# Why your trilobes follow $1/\Phi$

Dear colleague,

When diffusion limits the dimerisation strongly, the shape of your extrudates enters the rate through one length, their volume divided by their outer surface. The smallest model that shows this has one species, one coordinate and a flat surface, and second-order kinetics lets us solve it in closed form.

**Premises and conventions.** The extrudate is isothermal and in steady state. Ethylene is dilute in an inert gas, and its concentration is $C_s$ everywhere on the outer surface. The dimerisation is irreversible, and ethylene is consumed at the rate $r=kC^2$ per volume of extrudate. Each dimerisation event consumes two molecules, so the event rate is $r/2$. The effective diffusivity $D_e$ is constant until I say otherwise. The effectiveness factor $\eta$ is the mean of $r$ over the extrudate divided by $r(C_s)$, and $L=V/S$.

## The smallest model: one half-line

Let $s$ be the depth below a flat surface of a solid that continues without end. The balance is

$$D_e\frac{d^2C}{ds^2}=kC^2,\qquad C(0)=C_s,\qquad C(\infty)=0 .$$

Try $C=C_s(1+s/a)^{-2}$. Its second derivative is $(6C_s/a^2)(1+s/a)^{-4}$, which has the same dependence on $s$ as $C^2$. The balance therefore holds at every depth if

$$a=\sqrt{\frac{6D_e}{kC_s}} .$$

The flux into the solid is

$$J=-D_e\frac{dC}{ds}\Big|_{0}=\frac{2D_eC_s}{a}=\sqrt{\tfrac23 D_ekC_s^3} .$$

Integrating the rate over depth gives $kC_s^2a/3$, which is the same number. Each unit of surface thus works as if a skin of thickness $a/3$ reacted at the full surface rate.

Now give each unit of surface of a body this flux. The total consumption is $SJ$, and dividing by $Vr(C_s)$ gives

$$\eta=\frac{SJ}{VkC_s^2}=\frac1\Phi,\qquad \Phi=L\sqrt{\frac{3kC_s}{2D_e}} .$$

## Numbers for a trilobe

Take three circular lobes of radius $\rho$ whose circles all pass through the central axis. In polar coordinates about that axis, one lobe has the outline $2\rho\cos\theta$ for $|\theta|\le\pi/3$, and the other two are copies turned by a third of a circle. The cross-section has area and perimeter

$$A=\left(2\pi+\tfrac{3\sqrt3}{2}\right)\rho^2,\qquad P=4\pi\rho .$$

With sealed ends, $L=A/P$. I take $\rho$ = 1 mm and $C_s$ = 20 mol/m³. The model also needs two assumed parameters, $D_e$ = 10⁻⁸ m²/s and $k$ = 0.1 m³/(mol s). They give:

| Quantity | Value |
|---|---|
| $L$ | 0.707 mm |
| $a$ | 0.173 mm |
| $J$ | 0.00231 mol/(m² s) |
| $\Phi$ | 12.2 |
| $1/\Phi$ | 0.0817 |

The last line is the leading-order effectiveness factor of this model trilobe, not a property of your catalyst.

A round rod with the same cross-sectional area has a larger $L$. In the strongly limited regime the trilobe consumes 1.19 times as much ethylene as that rod, at equal volume and equal $C_s$.

## The general statement: any rate law

Let the rate be $r(C)$ and the diffusivity $D_e(C)>0$. Suppose that $r$ vanishes at $C_{eq}$, is positive above it and does not decrease with $C$. Write $J=-D_e\,dC/ds$, so that $dJ/ds=-r$. Multiplying by $J$ gives

$$J\frac{dJ}{ds}=D_e\,r\,\frac{dC}{ds} .$$

Deep inside, $J=0$ and $C=C_{eq}$. Integrating from there to the surface yields

$$J_s=\sqrt{2\int_{C_{eq}}^{C_s}D_e\,r\,dC},\qquad
\Phi=\frac VS\,\frac{r(C_s)}{\sqrt{2\int_{C_{eq}}^{C_s}D_e\,r\,dC}} .$$

For $r=kC^n$ with $n>0$ and constant $D_e$, the integral is $D_ekC_s^{n+1}/(n+1)$, so

$$\Phi=\frac VS\sqrt{\frac{(n+1)kC_s^{n-1}}{2D_e}} .$$

At $n=2$ this is the modulus of the half-line model. The lower limit matters for a reversible reaction: $r=k(C-C_{eq})$ gives $\Phi=L\sqrt{k/D_e}$, with no trace of $C_{eq}$.

## The general statement: any shape

You may worry about the three notches, where the surface is not flat. Let $a$ shrink while the trilobe keeps its size, choose a fixed number $M$, and divide the cross-section into three parts.

1. **Near the notches.** Within a distance $Ma$ of a notch, the area is at most $\pi M^2a^2$ and the rate at most $kC_s^2$. This contribution scales as $a^2$, whereas $PJ$ scales as $a$. Its share tends to zero.

2. **Deep inside.** Around a point at depth $s$, draw a disc of radius $s$, and let $q$ be the distance from its centre. The function
$$w=\frac{24D_e}{k}\,\frac{s^2}{(s^2-q^2)^2}$$
satisfies $D_e\nabla^2w\le kw^2$ and is infinite on the rim. If $C$ exceeded $w$ somewhere, $C-w$ would have a positive maximum where its Laplacian is positive, which is impossible. Hence $C\le 24D_e/(ks^2)$ at depth $s$. The curve of points at depth $s$ is no longer than $P$: the lobe arcs lose $4\pi s$ in total, and the arcs around the notches add at most $2\pi s$. The consumption deeper than $Ma$, per length of extrudate, is therefore at most
$$P\int_{Ma}^{\infty}k\left(\frac{24D_e}{ks^2}\right)^2ds=\frac{16}{M^3}\,PJ .$$

3. **The remaining skin.** Measured in units of $a$, the surface near any point of a smooth arc becomes flat and the notches recede. The concentration tends to a bounded solution on a half-space. Because $r$ does not decrease with $C$, the maximum principle makes that solution unique, so it depends on depth alone. It is the half-line profile.

Let $a\to0$ first and $M\to\infty$ afterwards. The total consumption per length divided by $PJ$ tends to 1, and so $\eta\Phi\to1$ for the trilobe.

The same division serves other bodies and rate laws under two premises: the surface is smooth apart from a finite set of edges and corners, and the share of the reaction deeper than $M$ skin thicknesses vanishes as $M$ grows.

## How the limit is reached in a finite slab

Replace the endless solid by a slab of half-thickness $L$, with both faces exposed and concentration $uC_s$ at the midplane. The flux vanishes there, so the same integration runs from $uC_s$ to $C_s$:

$$\eta\Phi=\sqrt{1-u^3},\qquad \Phi=\frac32\int_u^1\frac{dc}{\sqrt{c^3-u^3}} .$$

This is the full solution, with $u$ as its parameter:

| $u$ | $\Phi$ | $\eta$ | $\eta\Phi$ |
|---|---|---|---|
| 0.9 | 0.598 | 0.871 | 0.52058 |
| 0.5 | 2.12 | 0.440 | 0.93541 |
| 0.1 | 8.52 | 0.117 | 0.99950 |

For small $u$, substitute $c=ut$ and extend the integral to infinity. The full integral is a beta function, and the tail to be subtracted contributes 3 to leading order:

$$\Phi+3\simeq\frac{B(\frac16,\frac12)}{2\sqrt u},\qquad
1-\eta\Phi\simeq\frac12\left[\frac{B(\frac16,\frac12)}{2(\Phi+3)}\right]^6 .$$

A slab with the trilobe's $\Phi$ has a shortfall $1-\eta\Phi$ of 9.3 × 10⁻⁵ by this formula. That figure belongs to the slab, since curvature and notches add corrections of their own.

## Weak limitation: where shape returns

The modulus aligns all shapes at large $\Phi$. At small $\Phi$ every $\eta$ tends to 1, but the leading deviation $1-\eta$ depends on shape. Let $T$ solve $\nabla^2T=-1$ inside the body with $T=0$ on its surface. For order $n$ and constant $D_e$, the first correction to a uniform concentration is

$$C\simeq C_s\left[1-\frac{kC_s^{n-1}}{D_e}T\right] .$$

Averaging $(C/C_s)^n$ and inserting $\Phi$ gives

$$\eta\simeq1-\frac{2n}{n+1}\,\sigma\Phi^2,\qquad \sigma=\frac{\langle T\rangle}{L^2} .$$

For a slab, a long cylinder and a sphere, set $d=1,2,3$. The half-thickness or radius is then $dL$, and $T=(d^2L^2-q^2)/(2d)$, with $q$ the distance from the midplane, axis or centre. The average gives $\sigma=d/(d+2)$.

First order has closed solutions for all three shapes:

$$\eta_1=\frac{\tanh\Phi}{\Phi},\qquad
\eta_2=\frac{I_1(2\Phi)}{\Phi I_0(2\Phi)},\qquad
\eta_3=\frac1\Phi\left(\coth3\Phi-\frac1{3\Phi}\right) .$$

Here $I_0$ and $I_1$ are modified Bessel functions. The table compares these solutions with both limits:

| Shape | $\sigma$ | $\eta$ at $\Phi$ = 0.2 | $1-\sigma\Phi^2$ | $\eta\Phi$ at $\Phi$ = 20 |
|---|---|---|---|---|
| Slab | 1/3 | 0.98688 | 0.98667 | 1.000 |
| Cylinder | 1/2 | 0.98052 | 0.98000 | 0.9874 |
| Sphere | 3/5 | 0.97679 | 0.97600 | 0.9833 |

For your second-order reaction the coefficient is $4\sigma/3$ instead of $\sigma$. The trilobe's own $\sigma$ follows from solving for $T$ on its cross-section; $L$ alone does not fix it.

The slab approaches $\eta\Phi=1$ soonest, followed by the cylinder and then the sphere, when the three closed first-order solutions are plotted as $\eta\Phi$ against $\Phi$. At small $\Phi$ the curves run together, because every $\eta$ tends to 1 and $\eta\Phi$ is then close to $\Phi$ itself.

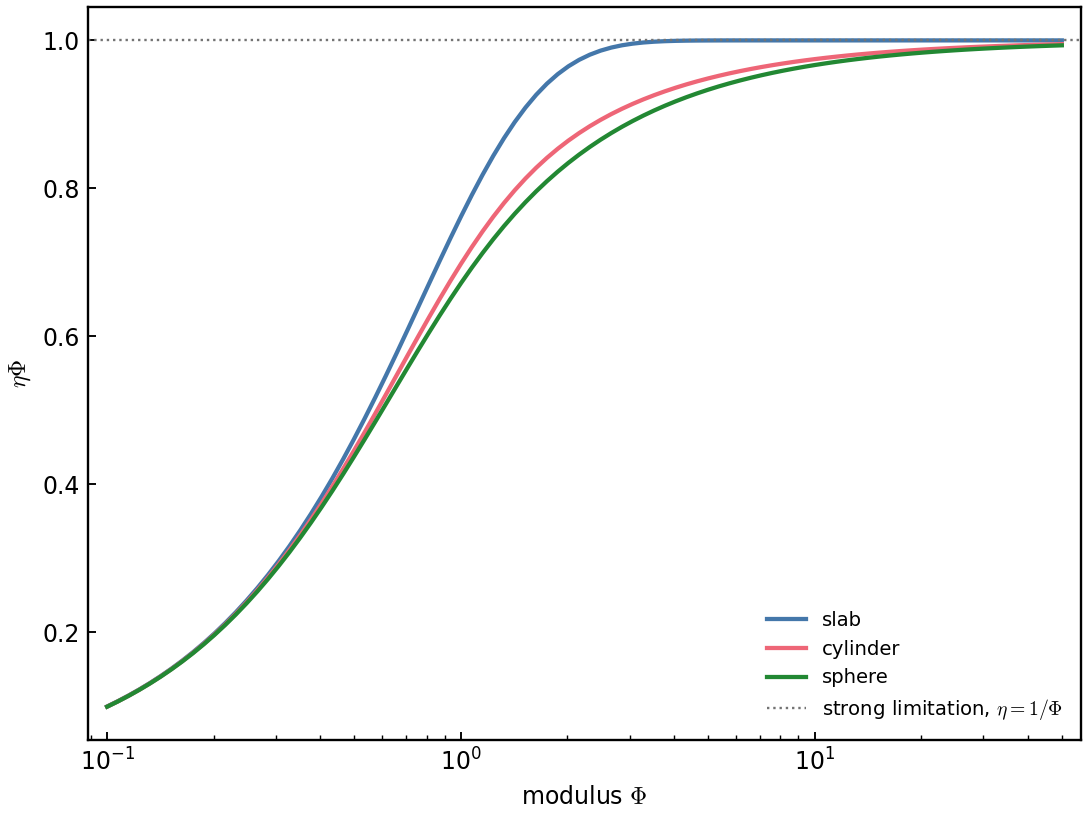

## What you can do with it

Let $r_{obs}=\eta kC_s^2$ be the ethylene consumption you measure per volume of extrudate. In the strongly limited regime,

$$r_{obs}=\frac SV\sqrt{\tfrac23D_ek}\;C_s^{3/2} .$$

The apparent order is therefore 3/2, and halving every dimension of the cross-section doubles $r_{obs}$. Since $\eta\Phi^2=3L^2r_{obs}/(2D_eC_s)$ by definition, putting $\eta=1/\Phi$ gives

$$\Phi=\frac{3L^2r_{obs}}{2D_eC_s} .$$

This needs no value of $k$. In the model trilobe, $r_{obs}$ = 3.27 mol/(m³ s) returns $\Phi$ = 12.2, the value in the first table. With your own $r_{obs}$, $L$, $D_e$ and $C_s$, a large result on the right confirms strong limitation, and the intrinsic constant then follows from $k=2D_e\Phi^2/(3L^2C_s)$.